# Derivative coupling and its translational sum rule: the X–B pair of H₂

## Problem

The derivative coupling measures how much one electronic state turns into another when a nucleus moves. Take a model of the process gas H₂, with protons $A=1,2$ on the $z$ axis at $Z_1=-R/2$ and $Z_2=R/2$. The axial coupling is

$$d_A=\langle 0|\,\partial/\partial Z_A\,|n\rangle ,$$

with the electron positions held fixed in the laboratory frame. The ground state $|0\rangle$ is X, taken as $^1\Sigma_g^+$ (even under inversion). The excited state $|n\rangle$ is B, taken as $^1\Sigma_u^+$ (odd). Both are real, normalised, nondegenerate eigenstates of the nonrelativistic Hamiltonian for clamped nuclei,

$$H=\sum_{i=1}^{2}\left[-\frac{\hbar^2}{2m}\nabla_i^2+v_{ne}(\mathbf r_i)\right]+\frac{\kappa}{r_{12}},\qquad v_{ne}(\mathbf r)=-\sum_A\frac{\kappa}{|\mathbf r-\mathbf R_A|}.$$

Here $m$ is the electron mass, $\hbar^2/m$ = 0.0762 eV nm², and $\kappa=e^2/4\pi\varepsilon_0$ = 1.44 eV nm. The transition density and its first moment are

$$n_{0n}(\mathbf r)=\langle0|\sum_i\delta(\mathbf r-\mathbf r_i)|n\rangle,\qquad z_{0n}=\langle0|\sum_i z_i|n\rangle ,$$

and the sign of $|n\rangle$ is chosen so that $z_{0n}>0$. The following parameters are assumed, so the numerical results belong to the model.

| Assumed parameter | Value |
|---|---|
| Bond length $R$ | 0.075 nm |
| Excitation energy $\Delta E=E_n-E_0$ | 13 eV |
| Transition moment $z_{0n}$ | 0.05 nm |
| Trial decay length $\ell$ | 0.025 nm |

1. Express $d_A$ through the transition density.
2. Find $D=d_1+d_2$ and each $d_A$.
3. Test the trial density below against the result for $D$, and find the $\ell$ that satisfies it:
$$n_{0n}^{\rm trial}=\frac{z_{0n}}{R}\left[\rho(|\mathbf r-\mathbf R_2|)-\rho(|\mathbf r-\mathbf R_1|)\right],\qquad \rho(s)=\frac{e^{-s/\ell}}{8\pi\ell^3}.$$
4. The molecule moves along its axis at a constant $u$ = 2000 m/s. Find the X–B coupling energy without and with an electron translation factor.

## Solution

### 1. Coupling from the transition density

Differentiate $H|n\rangle=E_n|n\rangle$ with respect to $Z_A$ and project on $\langle0|$. Orthogonality removes the term with $\partial E_n/\partial Z_A$ and leaves

$$\langle0|\frac{\partial H}{\partial Z_A}|n\rangle=\Delta E\,d_A .$$

The nuclear positions enter $H$ through the one-electron potential $v_{ne}$, so

$$d_A=\frac1{\Delta E}\int n_{0n}\frac{\partial v_{ne}}{\partial Z_A}\,d^3r,\qquad \frac{\partial v_{ne}}{\partial Z_A}=-\kappa\frac{z-Z_A}{|\mathbf r-\mathbf R_A|^3}.\tag{1}$$

By the Lehmann representation, the linear density response function has a pole at $\hbar\omega=\Delta E$ with residue $n_{0n}(\mathbf r)\,n_{0n}(\mathbf r')$ in the variable $\hbar\omega$. This function, the object of linear-response time-dependent density functional theory, therefore fixes $d_A$ up to the sign of $|n\rangle$.

### 2. The sum rule

Shifting nuclei and electrons together leaves the wavefunction unchanged:

$$\Big(\sum_A\frac{\partial}{\partial Z_A}+\sum_i\frac{\partial}{\partial z_i}\Big)|n\rangle=0,\qquad\text{so}\qquad D=-\langle0|\sum_i\frac{\partial}{\partial z_i}|n\rangle.\tag{2}$$

Next use the commutator $[H,\sum_i z_i]=-(\hbar^2/m)\sum_i\partial/\partial z_i$. Between $\langle0|$ and $|n\rangle$ its left side equals $-\Delta E\,z_{0n}$. Inserting this in (2) gives the translational sum rule

$$D=-\frac{m\,\Delta E}{\hbar^2}\,z_{0n}.\tag{3}$$

With the data,

$$D=-\frac{(13\ \text{eV})(0.05\ \text{nm})}{0.0762\ \text{eV nm}^2}=−8.53\ \text{nm}^{-1}.$$

Inversion through the bond midpoint changes the sign of $n_{0n}$, because X is even and B is odd. It also turns $\partial v_{ne}/\partial Z_1$ into $-\partial v_{ne}/\partial Z_2$. The two signs cancel in (1), so

$$d_1=d_2=D/2=−4.27\ \text{nm}^{-1}.$$

The coupling for a bond stretch about the midpoint, $(d_2-d_1)/2$, is therefore zero. The whole axial X–B coupling belongs to translation.

### 3. Testing the trial density

Each cloud $\rho$ is normalised to one, so the trial density has the first moment $z_{0n}$. The integral in (1) has the form of an electrostatic field at nucleus $A$. The spherical cloud centred on that nucleus contributes zero. By Gauss's law, the other cloud acts as a point charge equal to its fraction inside radius $R$:

$$Q(x)=\int_0^R4\pi s^2\rho\,ds=1-e^{-x}\left(1+x+\frac{x^2}{2}\right),\qquad x=\frac R\ell .$$

The weight of that cloud and its direction both reverse between the two nuclei, so for either one

$$d_A^{\rm trial}=-\frac{\kappa\,z_{0n}\,Q(x)}{\Delta E\,R^3}.\tag{4}$$

Here $x$ = 3 and $Q$ = 0.577, which gives

$$d_A^{\rm trial}=-\frac{(1.44\ \text{eV nm})(0.05\ \text{nm})(0.577)}{(13\ \text{eV})(0.075\ \text{nm})^3}=−7.57\ \text{nm}^{-1}.$$

This is 1.78 times the value that (3) requires. Despite its correct first moment, the trial density cannot belong to eigenstates of $H$ separated by this $\Delta E$.

Setting twice (4) equal to (3) gives the necessary condition

$$Q(x)=\frac{m\,\Delta E^2R^3}{2\kappa\hbar^2}=0.325.$$

Since $Q$ rises monotonically from 0 to 1, there is one root: $x$ = 2.01, or $\ell$ = 0.0374 nm.

The trial coupling (4) is compared with the sum-rule value $D/2$ = −4.27 nm⁻¹ as $\ell$ varies, with $R$ = 0.075 nm, $\Delta E$ = 13 eV and $z_{0n}$ = 0.05 nm held fixed. Although the first moment is the same for every $\ell$, the trial coupling runs from the point-charge limit of −13.1 nm⁻¹ towards zero as the clouds spread. It crosses $D/2$ only at $\ell$ = 0.0374 nm; more compact clouds, such as the assumed one with $\ell$ = 0.025 nm, make $|d_A|$ too large.

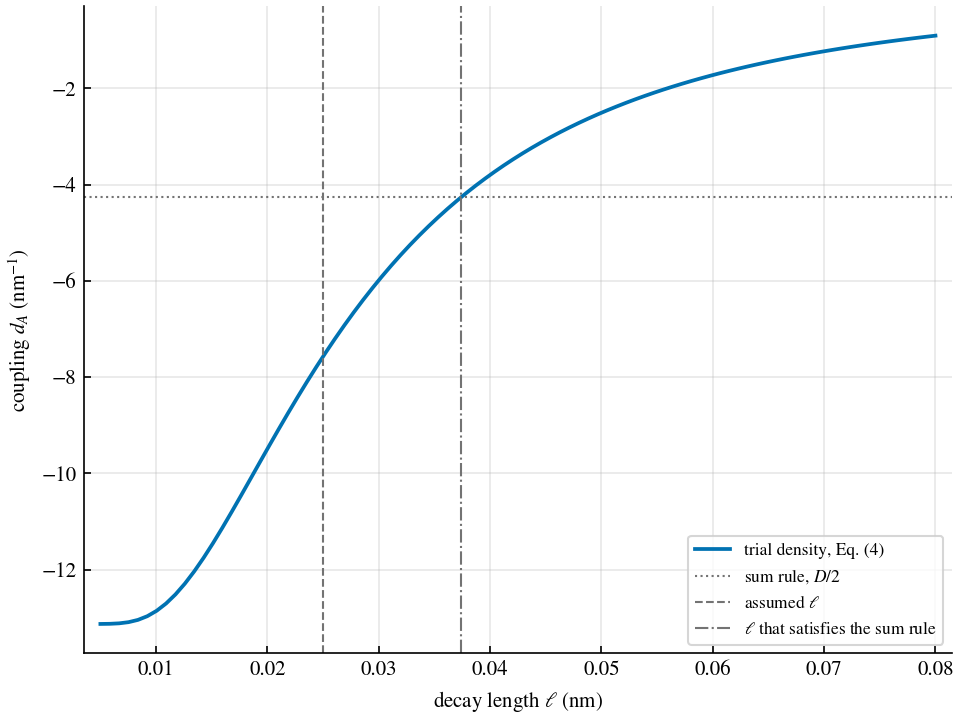

### 4. Uniform motion and the translation factor

Expand the time-dependent electronic state in the eigenstates of $H$ that follow the nuclei. The operator $H-i\hbar\,\partial/\partial t$ then has the X–B matrix element

$$W=-i\hbar\sum_A\dot Z_A\,d_A=-i\hbar uD,$$

$$|W|=(0.00132\ \text{eV nm})(8.53\ \text{nm}^{-1})=11.2\ \text{meV}.$$

By Galilean invariance, uniform motion cannot excite the molecule. The element $W$ appears because the real basis functions carry zero mean electron momentum, whereas electrons travelling with the molecule each carry $mu$.

Supply that momentum by multiplying every basis state by the electron translation factor $F=\exp(imu\sum_i z_i/\hbar)$. For constant $u$, $F$ does not depend on time, and for two electrons

$$F^\dagger HF=H+uP+mu^2,\qquad P=-i\hbar\sum_i\frac{\partial}{\partial z_i}.$$

The constant $mu^2$ shifts all levels equally. By (2), the term $uP$ adds the matrix element $u\langle0|P|n\rangle=+i\hbar uD$, so the coupling becomes

$$\tilde W=-i\hbar uD+i\hbar uD=0.$$

The translation factor cancels the whole 11.2 meV, and the uniformly moving molecule stays in X.